Dear colleague,

The evaporation window of a laser-heated tip is set by two quantities: the small temperature drop that reduces an Arrhenius rate by a factor e, and the speed at which heat conduction produces that drop at the apex. I derive both below, combine them into a formula for the window, and bound the error of that formula.

1. Premises and conventions

The shank is a rod of uniform cross-section along x ≥ 0, with its apex at x = 0. The temperature is uniform over each cross-section. No heat leaves through the side or through the apex, and the rod is long enough to be treated as a half-line. The thermal conductivity κ and the heat capacity per volume C are constants.

Time t = 0 is the end of the laser heating, and no heat is supplied afterwards. Far down the shank the temperature is T₀. The rise above it, u(x,t) = T(x,t) − T₀, starts as half of a Gaussian centred on the apex:

u(x,0) = ΔT exp(−x²/(2s²)).   (1)

Here s is the standard deviation of the full Gaussian obtained by reflecting the profile at x = 0. The peak apex temperature is Tₚ = T₀ + ΔT, with T₀ > 0 and ΔT > 0.

The evaporation rate at the apex follows the apex temperature without delay:

R(T) = R₀ exp(−Q/(kT)).   (2)

The barrier Q > 0 and the prefactor R₀ are constants, which includes the premise that the applied field stays constant during the window. The Boltzmann constant is k. I define the window as the interval from t = 0 to the time tₑ at which R has fallen to 1/e of its initial value.

2. Cooling of the apex

The heat stored in a slice of the rod changes by the difference between the conducted heat flows at its two faces. With Fourier's law this gives C ∂u/∂t = κ ∂²u/∂x², or

∂u/∂t = D ∂²u/∂x²,   D = κ/C.   (3)

The closed apex requires ∂u/∂x = 0 at x = 0. Reflection at x = 0 then turns a solution on the half-line into an even solution on the full line. For bounded, continuous initial data the heat equation on the full line has one bounded solution, so it suffices to find a bounded function that satisfies (1) and (3) and is even in x.

Try a Gaussian whose height A and variance v depend on time:

u(x,t) = A(t) exp(−x²/(2v(t))).

Its derivatives are

∂u/∂t = u [A′/A + x² v′/(2v²)],
∂²u/∂x² = u [x²/v² − 1/v],

where the prime denotes a time derivative. Equation (3) must hold at every x, so the terms in x² and the terms without x must match separately:

v′ = 2D,   A′/A = −D/v.

The first equation, with v(0) = s², gives v = s² + 2Dt. The second then reads A′/A = −v′/(2v), so A√v is constant. Its initial value is sΔT. Hence

u(x,t) = ΔT (1 + 2Dt/s²)^(−1/2) exp(−x²/(2(s² + 2Dt))).   (4)

This function is bounded and even, and it reduces to (1) at t = 0, so it is the required solution. The integral of u over the half-line is A√(πv/2). It keeps the value sΔT√(π/2) at all times, as a rod without heat loss demands.

At the apex, (4) becomes

T(0,t) = T₀ + ΔT/√(1 + 2Dt/s²).   (5)

The apex temperature falls steadily, and its initial slope is −DΔT/s². The apex rise reaches half of ΔT when 1 + 2Dt/s² = 4, which gives the half-cooling time

t½ = 3s²/(2D).   (6)

3. The temperature drop that costs a factor e

Let Tₑ be the apex temperature at which R(Tₑ) = R(Tₚ)/e. Taking the logarithm of (2) at both temperatures gives

Q/(kTₑ) − Q/(kTₚ) = 1,

so that

Tₑ = Tₚ/(1 + kTₚ/Q),
Tₚ − Tₑ = (kTₚ²/Q)/(1 + kTₚ/Q).   (7)

For kTₚ/Q ≪ 1 the drop is kTₚ²/Q to leading order. Its ratio to the initial rise is the parameter that controls the problem:

ε = kTₚ²/(QΔT).   (8)

The condition ε ≪ 1 also ensures kTₚ/Q ≪ 1, because kTₚ/Q = εΔT/Tₚ and ΔT < Tₚ.

4. The window to leading order

For ε ≪ 1 the rate loses its factor e while the apex has given up a small fraction of its rise. The apex temperature can then be followed with its initial slope. Dividing the drop kTₚ²/Q by the cooling speed DΔT/s² gives

t₁ = s²kTₚ²/(DQΔT) = εs²/D.   (9)

The same time appears in the initial logarithmic slope of the rate. From (2), d ln R/dT = Q/(kT²). Multiplying its value at Tₚ by the initial slope of (5) gives

d ln R/dt at t = 0  =  −(Q/(kTₚ²))(DΔT/s²) = −1/t₁.

This equality needs no small parameter. The condition ε ≪ 1 is needed to identify t₁ with the time at which the rate has dropped by the full factor e.

5. The window without the small-drop approximation

To bound the error of (9), I solve (5) for the time at which T(0,t) = Tₑ. From (7),

Tₑ − T₀ = (QΔT − kTₚT₀)/(Q + kTₚ).

This must be positive, since the apex cools towards T₀ without reaching it. A finite window therefore requires kTₚT₀ < QΔT. With a = T₀/Tₚ, the requirement reads aε < 1. Because a < 1, it is met whenever ε < 1.

Now form the ratio of the initial rise to the rise left at tₑ:

ΔT/(Tₑ − T₀) = ΔT(Q + kTₚ)/(QΔT − kTₚT₀) = 1 + p.

Subtracting 1 leaves kTₚ(ΔT + T₀) = kTₚ² in the numerator, so

p = kTₚ²/(QΔT − kTₚT₀) = ε/(1 − aε).   (10)

By (5), the same ratio equals √(1 + 2Dtₑ/s²). Squaring and solving for the time gives

tₑ = (s²/(2D)) [(1 + p)² − 1] = (s²/D)(p + p²/2).   (11)

Since the apex temperature falls steadily, the rate crosses 1/e of its peak once, and (11) is that crossing.

Dividing (11) by (9) gives

tₑ/t₁ = [1/(1 − aε)] [1 + ε/(2(1 − aε))].   (12)

Both factors exceed 1, so t₁ underestimates the window. For ε < 1 the right-hand side grows with a. Replacing a by its upper limit 1 gives a bound that no longer contains the temperatures separately:

1 < tₑ/t₁ < (2 − ε)/(2(1 − ε)²).   (13)

The upper bound tends to 1 as ε → 0, which proves that tₑ ≈ t₁ for kTₚ²/Q ≪ ΔT. Expanding (12) to first order shows the size of the correction:

tₑ/t₁ = 1 + (1/2 + T₀/Tₚ)ε + terms of order ε².   (14)

6. What the formula says about the pulse

First, (6) and (9) give t₁/t½ = 2ε/3. For small ε the evaporation window closes well before the apex has lost half of its temperature rise.

Second, at fixed temperatures, D and Q, the window grows as s². Halving the length of the heated zone divides t₁ by 4.

Third, a hotter pulse can give either a longer or a shorter window. At fixed T₀, s, D and Q, t₁ is proportional to

Tₚ²/ΔT = (T₀ + ΔT)²/ΔT = 4T₀ + (ΔT − T₀)²/ΔT.   (15)

This has its minimum at ΔT = T₀, where

t₁ = 4kT₀s²/(DQ).   (16)

For smaller rises, the slow initial cooling lengthens the window. For larger rises, the weaker relative sensitivity of the rate at high temperature does so.

7. A tip heated from 50 K to 250 K

Take a model of your silicon tip with T₀ = 50 K and Tₚ = 250 K, so ΔT = 200 K. I read the 500 nm heated zone as the standard deviation s. For the constant diffusivity I assume D = 0.2 cm²/s, and for the barrier under field I assume Q = 0.5 eV. The times below therefore belong to this model and are not measured properties of silicon.

The control parameter and the diffusion time are

ε = 0.0539,
s²/D = 12.5 ns.

Equation (9) then gives the leading-order window

t₁ = 0.673 ns,

and (11) gives the window without the small-drop approximation

tₑ = 0.699 ns.

The second value is larger by 3.8 percent. At tₑ the apex is still at Tₑ = 239.7 K, a drop of 10.3 K from the peak. The half-cooling time from (6) is 18.8 ns, so the evaporation window is a small part of the thermal decay.

The rise ΔT exceeds T₀ here, so by (15) lowering it towards T₀ would shorten the window. At ΔT = T₀, with everything else unchanged, (16) gives t₁ = 0.431 ns. Equation (2) gives the price: the peak evaporation rate would be multiplied by 7.6 × 10⁻¹⁶. In this model, the shortest window is bought with almost the entire evaporation rate.

The window first shortens and then lengthens as the peak temperature rises, and t₁ stays slightly below tₑ throughout. The curves show (9) and (11) against Tₚ, with T₀ = 50 K, s = 500 nm, D = 0.2 cm²/s and Q = 0.5 eV held fixed. The vertical line marks ΔT = T₀, where t₁ has its minimum.

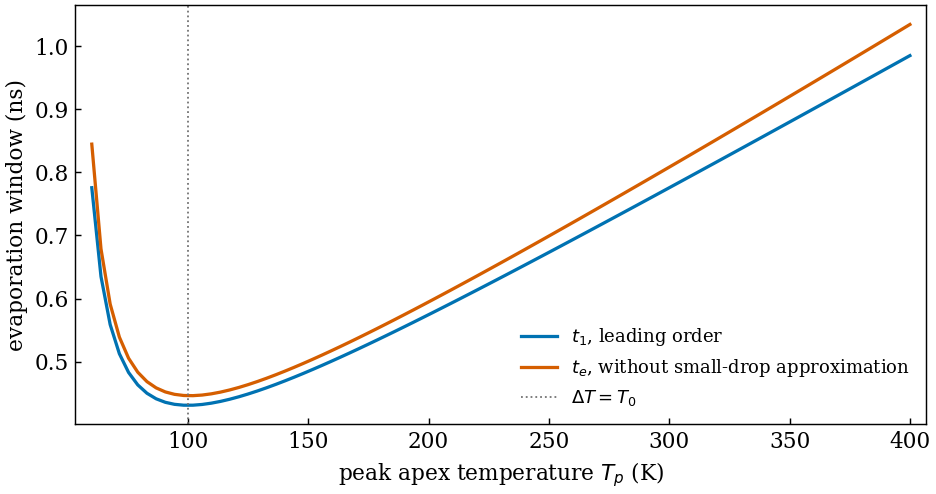

